\section*{Question}

A silicon layer is grown coherently on the (001) face of a relaxed Si$_{1-x}$Ge$_x$ buffer and is under biaxial tension. The strain lowers two of the six conduction-band valleys (called $\Delta_2$) relative to the other four ($\Delta_4$). Electrons move into the lower pair, where their in-plane mass is small.

\begin{itemize}
\item[(a)] Find the conductivity tensor of one ellipsoidal valley.
\item[(b)] Express the in-plane mobility through the fraction $f_2$ of electrons in $\Delta_2$.
\item[(c)] Find the largest mobility gain that repopulation can give.
\item[(d)] Show that a larger gain requires reduced scattering.
\item[(e)] Relate the valley splitting to the buffer composition.
\item[(f)] Find the gain at partial repopulation and temperature $T$.
\item[(g)] Evaluate the results for $x=0.1$ and $T=300$ K.
\end{itemize}

\section*{Premises and conventions}

The axes $x,y,z$ are the cubic axes, and $z$ is the growth direction. The subscript $x$ of a tensor component denotes the axis; the $x$ in Si$_{1-x}$Ge$_x$ denotes the germanium fraction. The elementary charge $e$ is positive, so an electron has charge $-e$. Mobility is positive and defined by $\sigma=ne\mu$. Tensile strain is positive.

\begin{itemize}
\item[P1.] All conduction electrons occupy six parabolic valleys, one pair on each cubic axis. The effective mass is $m_l$ along the valley axis and $m_t$ across it, with $m_l>m_t$. Strain leaves both masses unchanged. The layer has bulk bands, without confinement along $z$.
\item[P2.] Scattering is described by a relaxation time $\tau$ that does not depend on energy, is the same in all valleys and is unchanged by strain. Part (d) alone relaxes this premise.
\item[P3.] The buffer is fully relaxed, the layer takes over its in-plane lattice constant, and the top surface is free of stress. Linear elasticity holds.
\item[P4.] The valley energies shift linearly with strain, with deformation potentials $\Xi_d$ and $\Xi_u$.
\item[P5.] The electrons are nondegenerate, so Boltzmann statistics apply. This premise enters in parts (f) and (g).
\end{itemize}

\section*{(a) Conductivity of one valley}

Measure $\mathbf k$ from the minimum of valley $v$ along the principal axes of its ellipsoid. These are the cubic axes, and the energy and velocity are
\begin{equation}
E(\mathbf k)=E_v+\sum_i\frac{\hbar^2k_i^2}{2m_i},\qquad
v_i=\frac{1}{\hbar}\frac{\partial E}{\partial k_i}=\frac{\hbar k_i}{m_i}.
\label{band}
\end{equation}

A uniform electric field $\mathbf F$ gives $\hbar\,d\mathbf k/dt=-e\mathbf F$. The stationary Boltzmann equation in the relaxation-time form is therefore
\begin{equation}
-\frac{e}{\hbar}\,\mathbf F\cdot\nabla_{\mathbf k}f=-\frac{f-f_0}{\tau},
\end{equation}
where $f_0$ is the equilibrium occupation. To first order in the field, $f$ on the left may be replaced by $f_0$, which gives
\begin{equation}
f=f_0+\frac{e\tau}{\hbar}\sum_jF_j\frac{\partial f_0}{\partial k_j}.
\end{equation}

The current density, with a factor 2 for spin, is
\begin{equation}
j_i=-2e\int\frac{d^3k}{(2\pi)^3}\,v_i f .
\end{equation}
The term with $f_0$ vanishes, because $f_0$ is even in $\mathbf k$ and $v_i$ is odd. The remaining term is integrated by parts. Its boundary contribution vanishes because $f_0$ falls exponentially with energy at large $|\mathbf k|$. Hence
\begin{equation}
j_i=\frac{2e^2\tau}{\hbar}\sum_jF_j\int\frac{d^3k}{(2\pi)^3}\,f_0\,
\frac{\partial v_i}{\partial k_j}.
\end{equation}

Equation (\ref{band}) gives $\partial v_i/\partial k_j=\hbar\delta_{ij}/m_i$, which is constant and can be taken out of the integral. What remains is the electron density $n_v$ of the valley:
\begin{equation}
n_v=2\int\frac{d^3k}{(2\pi)^3}f_0,\qquad
\sigma^{(v)}_{ij}=\frac{n_ve^2\tau}{m_i}\,\delta_{ij}.
\label{valley}
\end{equation}
The integration by parts did not use the Boltzmann form of $f_0$, so this result also holds for a Fermi distribution.

\section*{(b) Sum over the valleys}

The conductivities of the valleys add. Let $n$ be the total density and $f_2$ the fraction in the two valleys on the $z$ axis. Biaxial strain treats $x$ and $y$ alike, so the pairs on these axes hold the fraction $(1-f_2)/2$ each.

For a current along $x$, the masses are as follows:
\begin{itemize}
\item the pair on $z$ moves across its long axis, with mass $m_t$;
\item the pair on $y$ also moves across its long axis, with mass $m_t$;
\item the pair on $x$ moves along its long axis, with mass $m_l$.
\end{itemize}
Dividing the summed conductivity by $ne$ gives
\begin{equation}
\mu_\parallel(f_2)=e\tau\left[\frac{f_2}{m_t}+\frac{1-f_2}{2}
\left(\frac1{m_l}+\frac1{m_t}\right)\right].
\label{mu}
\end{equation}

For a current along $y$ the pairs on $x$ and $y$ exchange roles, and the value is the same. The off-diagonal components vanish by equation (\ref{valley}). The in-plane block of the tensor is thus a multiple of the unit matrix, and equation (\ref{mu}) holds for every in-plane direction.

Without strain the six valleys are equivalent and $f_2=1/3$. Equation (\ref{mu}) then becomes
\begin{equation}
\mu_0=\frac{e\tau}{3}\left(\frac1{m_l}+\frac2{m_t}\right)
=e\tau\,\frac{2m_l+m_t}{3m_lm_t}.
\label{mu0}
\end{equation}

Since $\tau$ is common to both states, it cancels in the gain $G=\mu_\parallel/\mu_0$. Writing the bracket of equation (\ref{mu}) over the common denominator $2m_lm_t$ gives
\begin{equation}
\frac{f_2}{m_t}+\frac{1-f_2}{2}\left(\frac1{m_l}+\frac1{m_t}\right)
=\frac{m_l+m_t+f_2(m_l-m_t)}{2m_lm_t}.
\end{equation}
Division by equation (\ref{mu0}) yields
\begin{equation}
G(f_2)=\frac{3\left[m_l+m_t+f_2(m_l-m_t)\right]}{2(2m_l+m_t)}.
\label{gain}
\end{equation}
Insertion of $f_2=1/3$ returns $G=1$, as the definition requires.

\section*{(c) The repopulation limit}

Equation (\ref{gain}) is linear in $f_2$, and its slope is positive because $m_l>m_t$. A fraction cannot exceed one. The largest value therefore belongs to complete transfer, $f_2=1$:
\begin{equation}
G_{\max}=\frac{3m_l}{2m_l+m_t}.
\label{limit}
\end{equation}

The same result follows directly from the masses. After complete transfer every electron has the in-plane mass $m_t$, so the mobility is $e\tau/m_t$. Its ratio to equation (\ref{mu0}) is equation (\ref{limit}).

Because $m_t>0$, the denominator exceeds $2m_l$, and hence $G_{\max}<3/2$ for any pair of masses allowed by P1. The value $3/2$ is approached when $m_t/m_l\to0$. In that limit the two valleys with mass $m_l$ along the current contribute nothing before strain, while the other four carry the current. Transfer then raises the share of current-carrying electrons from $2/3$ to one.

\section*{(d) A larger gain requires reduced scattering}

Now let the scattering times of the strained layer differ from that of the unstrained layer, $\tau_0$. Valley pair $p$ has population fraction $f_p$ and time $\tau_p$; the masses remain unchanged. The derivation of part (a) applies to each valley with its own time, so
\begin{equation}
\mu_\parallel=e\sum_p\frac{f_p\tau_p}{m_{p,x}},\qquad \sum_pf_p=1,
\end{equation}
where $m_{p,x}$ is the mass of pair $p$ along the current direction $x$.

Each $m_{p,x}$ is either $m_t$ or $m_l$, so $1/m_{p,x}\le1/m_t$. With the population-weighted mean time $\bar\tau=\sum_pf_p\tau_p$ this gives
\begin{equation}
\mu_\parallel\le\frac{e\bar\tau}{m_t}.
\end{equation}
The unstrained mobility is equation (\ref{mu0}) with $\tau=\tau_0$. Division by it gives
\begin{equation}
\frac{\mu_\parallel}{\mu_0}\le G_{\max}\,\frac{\bar\tau}{\tau_0}.
\label{bound}
\end{equation}

If the left side exceeds $G_{\max}$, then $\bar\tau>\tau_0$. A weighted mean can exceed $\tau_0$ only if at least one populated pair has $\tau_p>\tau_0$. The scattering rate $1/\tau_p$ of that pair is then lower than in the unstrained layer. The same argument holds for a current along $y$. With unchanged masses, a gain above equation (\ref{limit}) thus proves that scattering has been reduced.

\section*{(e) Splitting of the valleys}

P2 is in force again. Take the lattice constant of the relaxed alloy to be linear in composition, $a(x)=a_{\mathrm{Si}}(1+\delta x)$, where $\delta$ is the relative mismatch between germanium and silicon. The layer has the in-plane lattice constant of the buffer, so
\begin{equation}
\varepsilon_\parallel=\frac{a(x)-a_{\mathrm{Si}}}{a_{\mathrm{Si}}}=\delta x .
\end{equation}

The free surface requires $\sigma_{zz}=0$. For a cubic crystal with $\varepsilon_{xx}=\varepsilon_{yy}=\varepsilon_\parallel$ and $\varepsilon_{zz}=\varepsilon_\perp$, Hooke's law gives
\begin{equation}
0=C_{11}\varepsilon_\perp+2C_{12}\varepsilon_\parallel,\qquad
\varepsilon_\perp=-\frac{2C_{12}}{C_{11}}\,\varepsilon_\parallel .
\label{perp}
\end{equation}

By P4 a valley on axis $i$ shifts by
\begin{equation}
\delta E_i=\Xi_d(2\varepsilon_\parallel+\varepsilon_\perp)+\Xi_u\varepsilon_{ii}.
\end{equation}
The first term is common to all valleys and cancels in the splitting. The second contains $\varepsilon_\perp$ for $\Delta_2$ and $\varepsilon_\parallel$ for $\Delta_4$. Hence
\begin{equation}
\Delta\equiv E(\Delta_4)-E(\Delta_2)=\Xi_u(\varepsilon_\parallel-\varepsilon_\perp)
=\Xi_u\,\delta x\left(1+\frac{2C_{12}}{C_{11}}\right).
\label{split}
\end{equation}
For positive $\Xi_u$, $\delta$, $C_{11}$ and $C_{12}$ the splitting is positive, so $\Delta_2$ lies lower.

\section*{(f) Partial repopulation}

With Boltzmann statistics $f_0=\exp[-(E-E_F)/k_BT]$, where $E_F$ is the Fermi level. The integral for $n_v$ factorises into three Gaussian integrals,
\begin{equation}
\int_{-\infty}^{\infty}\exp\left(-\frac{\hbar^2k_i^2}{2m_ik_BT}\right)dk_i
=\frac{\sqrt{2\pi m_ik_BT}}{\hbar}.
\end{equation}
Each valley has one mass $m_l$ and two masses $m_t$, so
\begin{equation}
n_v=2\left(\frac{k_BT}{2\pi\hbar^2}\right)^{3/2}\!\left(m_lm_t^2\right)^{1/2}
\exp\left(-\frac{E_v-E_F}{k_BT}\right).
\end{equation}

The prefactor is the same for all six valleys. Relative to a $\Delta_2$ valley, a $\Delta_4$ valley has the weight $e^{-\eta}$ with $\eta=\Delta/k_BT$. Two valleys of the first kind and four of the second give
\begin{equation}
f_2=\frac{2}{2+4e^{-\eta}}=\frac{1}{1+2e^{-\eta}}.
\label{f2}
\end{equation}

Next, subtract one from equations (\ref{gain}) and (\ref{limit}):
\begin{equation}
G-1=\frac{(m_l-m_t)(3f_2-1)}{2(2m_l+m_t)},\qquad
G_{\max}-1=\frac{m_l-m_t}{2m_l+m_t}.
\end{equation}
Their ratio $s$ is the share of the limiting gain that is realised. The masses cancel, and equation (\ref{f2}) gives
\begin{equation}
s=\frac{G-1}{G_{\max}-1}=\frac{3f_2-1}{2}
=\frac{1-e^{-\eta}}{1+2e^{-\eta}}.
\label{share}
\end{equation}
The gain at any splitting is therefore
\begin{equation}
G(\eta)=1+\frac{m_l-m_t}{2m_l+m_t}\;
\frac{1-e^{-\eta}}{1+2e^{-\eta}}.
\label{geta}
\end{equation}

Three properties check this formula. At $\eta=0$ the share vanishes and $G=1$. Its derivative,
\begin{equation}
\frac{ds}{d\eta}=\frac{3e^{-\eta}}{(1+2e^{-\eta})^2},
\end{equation}
is positive, so the gain rises with splitting; the initial slope is $1/3$. For $\eta\to\infty$ the share tends to one and $G\to G_{\max}$. At finite splitting and nonzero temperature the limit is not reached.

Solving equation (\ref{share}) for $e^{-\eta}$ gives the splitting that realises a chosen share:
\begin{equation}
e^{-\eta}=\frac{1-s}{1+2s},\qquad
\Delta=k_BT\ln\frac{1+2s}{1-s}.
\label{inverse}
\end{equation}

\section*{(g) Numerical illustration}

The buffer has $x=0.1$ and the temperature is 300 K. The elastic constants of silicon are $C_{11}=165.64$ GPa and $C_{12}=63.94$ GPa (compiled values, Oses 2018). Their temperature is not stated, and the model uses them at 300 K. The other parameters are assumed: mismatch $\delta=0.042$, deformation potential $\Xi_u=9$ eV, and masses $m_l=0.92\,m_e$ and $m_t=0.19\,m_e$, where $m_e$ is the free-electron mass. The splitting, populations and gains below are results of this model.

\textit{Strain.} The in-plane strain is 0.420 \%. By equation (\ref{perp}) the strain along the growth direction is $-0.324$ \%.

\textit{Splitting.} Equation (\ref{split}) gives $\Delta=67.0$ meV. With $k_BT=25.9$ meV this is $\eta=2.59$.

\textit{Population.} Equation (\ref{f2}) gives $f_2=0.870$, compared with $1/3$ before strain. The fraction 0.130 remains in the four upper valleys.

\textit{Limit.} Equation (\ref{limit}) gives
\begin{equation}
G_{\max}=\frac{3m_l}{2m_l+m_t}=1.36.
\end{equation}

\textit{Realised gain.} The share from equation (\ref{share}) is $s=0.804$, and equation (\ref{geta}) gives
\begin{equation}
G=1+s\,(G_{\max}-1)=1.29.
\end{equation}

\textit{Check.} The direct average of the inverse masses over six valleys, weighted with their Boltzmann factors, gives
\begin{equation}
\frac{\displaystyle\frac{2/m_t+2e^{-\eta}(1/m_l+1/m_t)}{2+4e^{-\eta}}}
{\displaystyle\frac{2/m_l+4/m_t}{6}}=1.29,
\end{equation}
in agreement with the closed formula.

\textit{Distance from the limit.} By equation (\ref{inverse}), a share of 0.9 at the same temperature requires a splitting of 86.1 meV. Equation (\ref{split}) assigns this splitting to a germanium fraction of 0.129, which is larger than that of the present buffer.

The gain flattens towards $G_{\max}$ as the germanium fraction grows, and it does so at smaller $x$ when the layer is colder. The curves show $G$ from equation (\ref{geta}) against $x$ at three temperatures, with the masses, the mismatch, the deformation potential and the elastic constants held at the values above. The vertical line marks the present buffer with $x=0.1$, where the gain at 300 K is still below the limit.

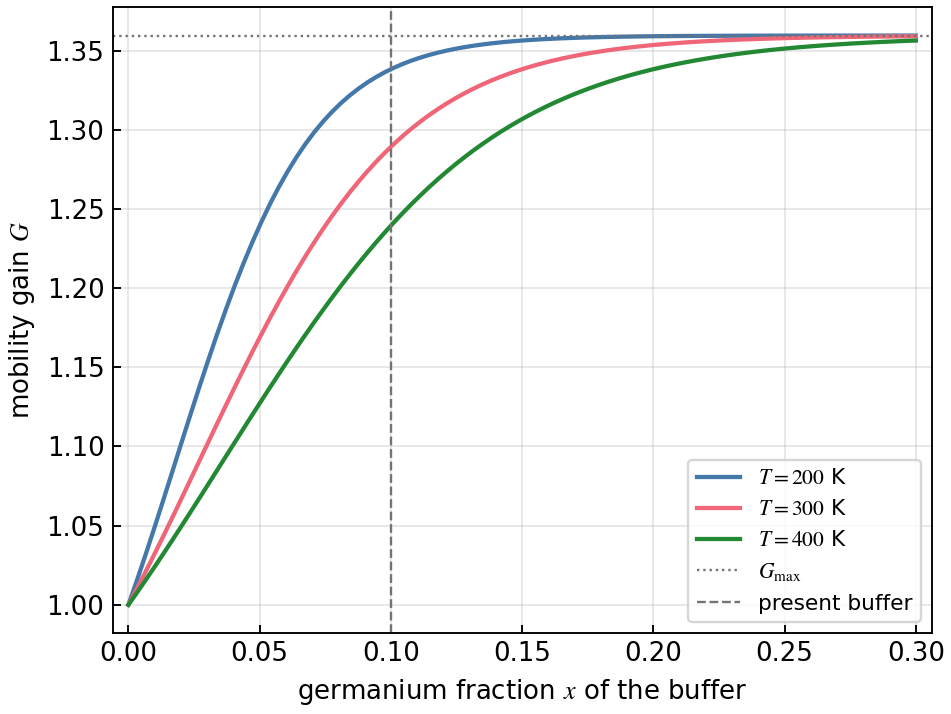

\textbf{Answer.} At unchanged scattering time, repopulation raises the in-plane mobility of the model layer by the factor 1.29. Complete transfer would raise it by the factor 1.36, and any gain above that value requires reduced scattering.